COOLANT TEMPERATURE PENALTY FROM CHANNEL WIDTH SCATTER: AN INVERSE PROBLEM

1. Model and conventions

A cold plate has N parallel channels of length L and height H between electroplated copper walls. Channel i has the width w_i, constant along its length. The mean width, the scatter of the widths and the heat load are unknown. They are to be found from three temperatures, the total flow and the pressure drop.

Premises:

(a) The flow is steady, laminar and fully developed, with no slip at the walls. The viscosity μ and the heat capacity per volume C of the coolant are constant.
(b) The channels are tall, H ≫ w_i, and are treated as gaps between rigid parallel plates.
(c) All channels have the same pressure drop Δp.
(d) Each channel receives the same heat load P. No heat passes between channels, and viscous heating is left out.
(e) The widths lie symmetrically about their mean w₀.

Brackets ⟨…⟩ denote the unweighted average over the N channels. Write w_i = w₀(1 + ε_i), so that ⟨ε⟩ = 0, and define the relative scatter s by s² = ⟨ε²⟩. Thus s describes the channels of this one plate. By (e) all odd moments of ε vanish. Let |ε_i| ≤ a < 1. "Second order" means that higher powers of ε are dropped. A rise θ is a coolant temperature minus the inlet temperature.

2. Forward problem

Across a gap, −w/2 ≤ y ≤ w/2, the velocity obeys μ d²v/dy² = −Δp/L. With no slip, v = Δp (w²/4 − y²)/(2μL). Integration over y and multiplication by H give the volume flow of channel i:

q_i = H w_i³ Δp/(12μL).   (1)

The energy balance of the channel gives its outlet rise:

θ_i = P/(C q_i).   (2)

Let q₀ be the flow (1) at the width w₀, and define M₃ = ⟨(1 + ε)³⟩ and M₋₃ = ⟨(1 + ε)⁻³⟩. The total flow, the channel-averaged rise and the rise after mixing are

Q = N q₀ M₃,
θ_av = ⟨θ⟩ = P M₋₃/(C q₀),
θ_mix = Σ q_i θ_i/Q = NP/(CQ).   (3)

By symmetry each function of ε may be replaced by its even part inside an average. The even part of (1 + ε)³ is 1 + 3ε², so

M₃ = 1 + 3s².   (4)

The even part of (1 + ε)⁻³ is g(ε²), where

g(z) = (1 + 3z)/(1 − z)³ = Σ (k + 1)(2k + 1) zᵏ = 1 + 6z + 15z² + …,   (5)

with the sum over k = 0, 1, 2, … Hence M₋₃ = ⟨g(ε²)⟩.

The penalty is measured against a reference plate with the same N, L, H and P and with all widths equal to w₀. Call its outlet rise θ_ref.

Fixed pressure drop. Each reference channel carries q₀, so θ_ref = P/(C q₀) and

θ_av/θ_ref = M₋₃ = 1 + 6s² + 15⟨ε⁴⟩ + …   (6)

Fixed total flow. Each reference channel carries Q/N = q₀M₃, so θ_ref = P/(C q₀M₃) and

θ_av/θ_ref = M₃M₋₃ = 1 + 9s² + 18s⁴ + 15⟨ε⁴⟩ + …   (7)

To second order the factors are 1 + 6s² and 1 + 9s². They differ because, at equal pressure drop, the scattered plate passes M₃ times the flow of the reference. Fixing the total flow removes this gain.

By (3), the reference rise at fixed total flow equals θ_mix. The factor (7) can therefore be read from the scattered plate itself, whichever way it is driven:

R = θ_av/θ_mix = M₃M₋₃.   (8)

The quantities P, C, μ, H, L and w₀ have all cancelled from R.

3. Data

The plate has N = 100 channels of length L = 10 mm, both taken as free of error. The width drawn on the plating mask is w_d = 60 μm; the plated mean width w₀ may differ from it. The coolant is a model liquid with the assumed values μ = 0.001 Pa·s and C = 4.0 J/(cm³·K).

The readings below are made up for the exercise and rounded as data are. Each ± is a standard uncertainty that includes the rounding, and the errors are independent.

Channel height: H = 1000 ± 10 μm
Total flow: Q = 2.00 ± 0.02 cm³/s
Pressure drop: Δp = 12.24 ± 0.05 kPa
Inlet temperature: T_in = 293.12 ± 0.02 K
Outlet temperature after mixing: T_mix = 313.15 ± 0.02 K
Channel-averaged outlet temperature: T_av = 313.44 ± 0.02 K

T_av is the reading of a line sensor that weights all channel exits equally. The three temperatures have the same uncertainty σ_T.

Problem: find s, w₀ and P with their uncertainties, and the penalty under each of the two constraints.

4. Inversion

Step 1: scatter. The temperatures give θ_mix = T_mix − T_in = 20.03 K and the gap D = T_av − T_mix = 0.29 K. Define

x = R − 1 = (T_av − T_mix)/(T_mix − T_in) = 0.0145.   (9)

By (7) and (8), x = 9s² to second order, so

s = √x/3 = 4.01 %.   (10)

Step 2: mean width. Equations (1), (3) and (4) give

w₀³(1 + 3s²) = w_h³,  with  w_h³ = 12μLQ/(N H Δp).   (11)

The hydraulic width w_h = 58.10 μm is the width of a uniform plate with the same Q and Δp. The flow data fix this one combination of w₀ and s, and the temperatures separate the two. With 3s² = x/3,

w₀ = w_h (1 + x/3)^(−1/3) = 58.00 μm.   (12)

Step 3: heat load. From (3),

NP = CQθ_mix = 160.2 W,   (13)

or P = 1.60 W per channel. The values of w₀ and P rest on the assumed μ and C and are the model's.

Check. Take N evenly spaced widths with the inferred w₀ and s, and sum (1) and (2) over the channels at the measured Q, without expansion. This gives Δp = 12.24 kPa and D = 0.292 K. Both agree with the data to within the rounding.

5. Propagation of the reading errors

Errors are carried to first order, and independent contributions add in quadrature.

Scatter. Differentiation of (9) gives

δx = [δT_av − R δT_mix + (R − 1) δT_in]/θ_mix.   (14)

The three coefficients sum to zero, so an offset common to the three thermometers cancels. A common gain error cancels too, since (9) is a ratio of differences. The inlet reading enters with the small weight R − 1, so the two outlet readings dominate. For independent errors,

σ_x = (σ_T/θ_mix) √[1 + R² + (R − 1)²] = 0.0014.   (15)

From x = 9s² follows δx = 18s δs, and so

σ_s = σ_x/(18s),  or  σ_s/s = σ_x/(2x).   (16)

The result is σ_s = 0.20 percentage points, a relative error of 4.9 %. Compare σ_T/θ_mix = 0.10 %: the error is magnified because s rests on the small difference D. At given s and σ_T, doubling θ_mix halves σ_s.

The linearisation can be checked by putting x + σ_x and x − σ_x into (10). This moves s up by 0.192 and down by 0.202 percentage points, against the linear value 0.197.

Detection limit. Call a scatter detected when x exceeds twice the uncertainty that x has for a uniform plate. At R = 1, (15) gives σ_x = √2 σ_T/θ_mix. The smallest detectable scatter is then

s_min = √[2√2 σ_T/(9θ_mix)] = 1.8 %.   (17)

The inferred s lies above it. Halving s_min takes a fourfold reduction of σ_T/θ_mix.

Mean width. The logarithmic differential of (12), with w_h from (11), is

δw₀/w₀ = (δQ/Q − δH/H − δΔp/Δp)/3 − δx/(9 + 3x).   (18)

Hence

(σ_w/w₀)² = [(σ_Q/Q)² + (σ_H/H)² + (σ_Δp/Δp)²]/9 + [σ_x/(9 + 3x)]².   (19)

The first term alone gives a relative error of 0.49 %, the second alone 0.016 %. Together they give σ_w = 0.28 μm.

The estimates of s and w₀ share the error δx, which raises one and lowers the other. By (16) and (18) their correlation coefficient is

r = −[σ_x/(9 + 3x)]/(σ_w/w₀) = −0.032.

Heat load. From (13),

(σ_P/P)² = (σ_Q/Q)² + 2(σ_T/θ_mix)²,   (20)

so the total load NP is uncertain by 1.6 W.

Coolant properties. By (11) and (13), a relative error in μ passes into w₀ with the factor 1/3, and one in C passes into P with the factor 1. Neither reaches s.

6. Inverting the fixed-pressure factor instead

Equation (6) also contains s, but its reference rise P/(C q₀) requires the mean width. Suppose the drawn width w_d = w₀(1 + η) is used for it. The reference rise is then divided by (1 + η)³, and the apparent penalty factor is

M₋₃(1 + η)³ ≈ 1 + 6s² + 3η,

where terms in η², ηs² and ε⁴ are dropped. Reading this factor as 1 + 6s_app² gives

s_app² = s² + η/2,  and for |η| ≪ s²,  δs = η/(4s).   (21)

A width error thus enters the factor at first order, while the scatter enters at second order. To keep δs below σ_s, the mean width would have to be known to the fraction 4sσ_s = 0.032 %, that is, to 18 nm.

Here η = 3.4 %. The measured θ_av divided by the reference rise for w_d is 1.118, and reading this as 1 + 6s_app² gives s_app = 14 %, more than three times the result (10). The ratio (8) is free of this error because it contains no width.

7. Shifts from the truncation and the premises

Shape of the distribution. Equation (10) drops the fourth and higher moments, which the data do not fix. Their effect can be bounded. All coefficients in (5) are positive, so g is increasing and convex for 0 ≤ z < 1. Jensen's inequality gives M₋₃ ≥ g(s²). On 0 ≤ z ≤ a² the function lies below its chord, g(z) ≤ 1 + bz, with b = [g(a²) − 1]/a². Averaging and multiplying by M₃ gives

(1 + 3s²) g(s²) ≤ R ≤ (1 + 3s²)(1 + bs²).   (22)

Both bounds increase with s, so each can be solved for s at the measured R. With the assumed limit a = 0.15, b = 6.35 and

3.93 % ≤ s ≤ 4.00 %.

This holds for every symmetric distribution within that limit. The second-order value (10) is too high by at most 0.08 percentage points, which is less than σ_s.

How much does the unknown shape of the distribution matter when s is read from the temperature gap? The plot shows D = (R − 1)θ_mix against s, to second order and for the two bounds (22), with θ_mix = 20.03 K and a = 0.15 held fixed. The three curves stay close together and all reach the measured D = 0.29 K between s = 3.93 % and 4.01 %, well above the detection limit s_min = 1.8 %, below which they flatten towards zero.

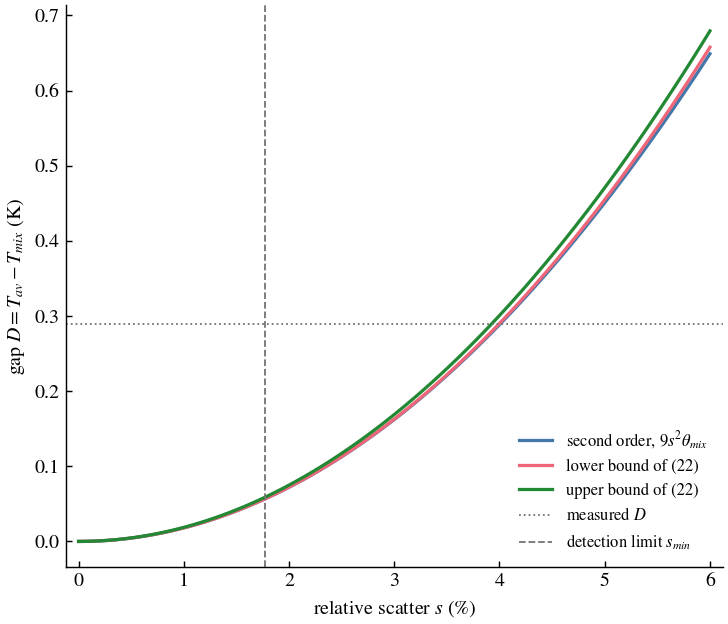

Unequal loads. Relax (d) to P_i = P(1 + λ_i), with ⟨λ⟩ = 0 and ⟨λ²⟩ = s_λ². Then θ_mix is unchanged, and to second order in λ and ε together

R = M₃⟨(1 + λ)(1 + ε)⁻³⟩ = 1 + 9s² − 3⟨λε⟩.   (23)

Equation (10) then returns s + δs, where (s + δs)² = s² − ⟨λε⟩/3. Loads uncorrelated with the widths cause no shift at this order. Larger loads on the wider channels lower the inferred scatter. The Cauchy–Schwarz inequality gives |⟨λε⟩| ≤ s_λ s, so (s + δs)² lies within s² ± s_λ s/3. The lower end gives the larger shift. At this order, |δs| therefore stays below σ_s for any correlation if s_λ < 3σ_s(2 − σ_s/s) = 1.15 %.

Finite height. Relax (b) to a rectangular duct, with u = w/H. The series solution for laminar flow in such a duct multiplies (1) by

1 − (192u/π⁵) Σ tanh[jπ/(2u)]/j⁵,

summed over odd j. For tall channels set each tanh to 1. The factor becomes 1 − κu, with κ = (192/π⁵) Σ 1/j⁵ = 0.630.

Expand the flow law as q ∝ 1 + nε + mε². To second order ⟨q⟩ ∝ 1 + ms² and ⟨1/q⟩ ∝ 1 + (n² − m)s². The coefficient m cancels from the product:

R = ⟨q⟩⟨1/q⟩ = 1 + n²s².   (24)

Here n = d ln q/d ln w = 3 − κu/(1 − κu), with u now taken at w₀. Averaging w³(1 − κw/H) to second order replaces (11) by

w₀³[1 + 3s² − κu(1 + 6s²)] = w_h³.   (25)

Solving (25) together with ns = √x gives n = 2.962, s = 4.06 % and w₀ = 58.74 μm. The shift of s is smaller than σ_s. The shift of w₀, 0.74 μm, is larger than σ_w, so a quoted width has to name its flow law.

Thermal expansion. Let the plate be uniformly warmer than the inlet by θ_mix. Then H, L and every w_i are multiplied by 1 + αθ_mix, where α is the linear expansion coefficient. The ratio H/L and all ε_i keep their values, so s is unchanged and (12) returns the warm width. For copper take α = 16.5 ppm/K (compiled value at 293 K, Kaye and Laby), held constant. The width at the inlet temperature is then smaller by αθ_mix w₀ = 0.019 μm, which is less than a tenth of σ_w.

8. Result

Under premises (a) to (e), to second order and with the reading errors of section 5:

Scatter: s = (4.0 ± 0.2) %
Mean width: w₀ = (58.0 ± 0.3) μm with the parallel-plate law; the rectangular-duct law moves it to 58.7 μm
Total heat load: NP = (160.2 ± 1.6) W

At fixed total flow the penalty factor is 1 + 9s² = 1 + x = 1.0145 ± 0.0014. The reference rise is θ_mix, and the channel-averaged outlet is warmer than the reference by D = (0.29 ± 0.03) K, where the uncertainty is √2 σ_T.

At fixed pressure drop the penalty factor is 1 + 6s² = 1 + 2x/3 = 1.0097 ± 0.0009. The reference rise is M₃θ_mix = θ_mix + D/3, and the channel-averaged outlet is warmer than the reference by 2D/3 = (0.19 ± 0.02) K.

The mixed outlet carries no penalty: by (3) its rise equals the reference rise at fixed total flow, and at fixed pressure drop it is 1/M₃ = 0.9952 times the reference rise.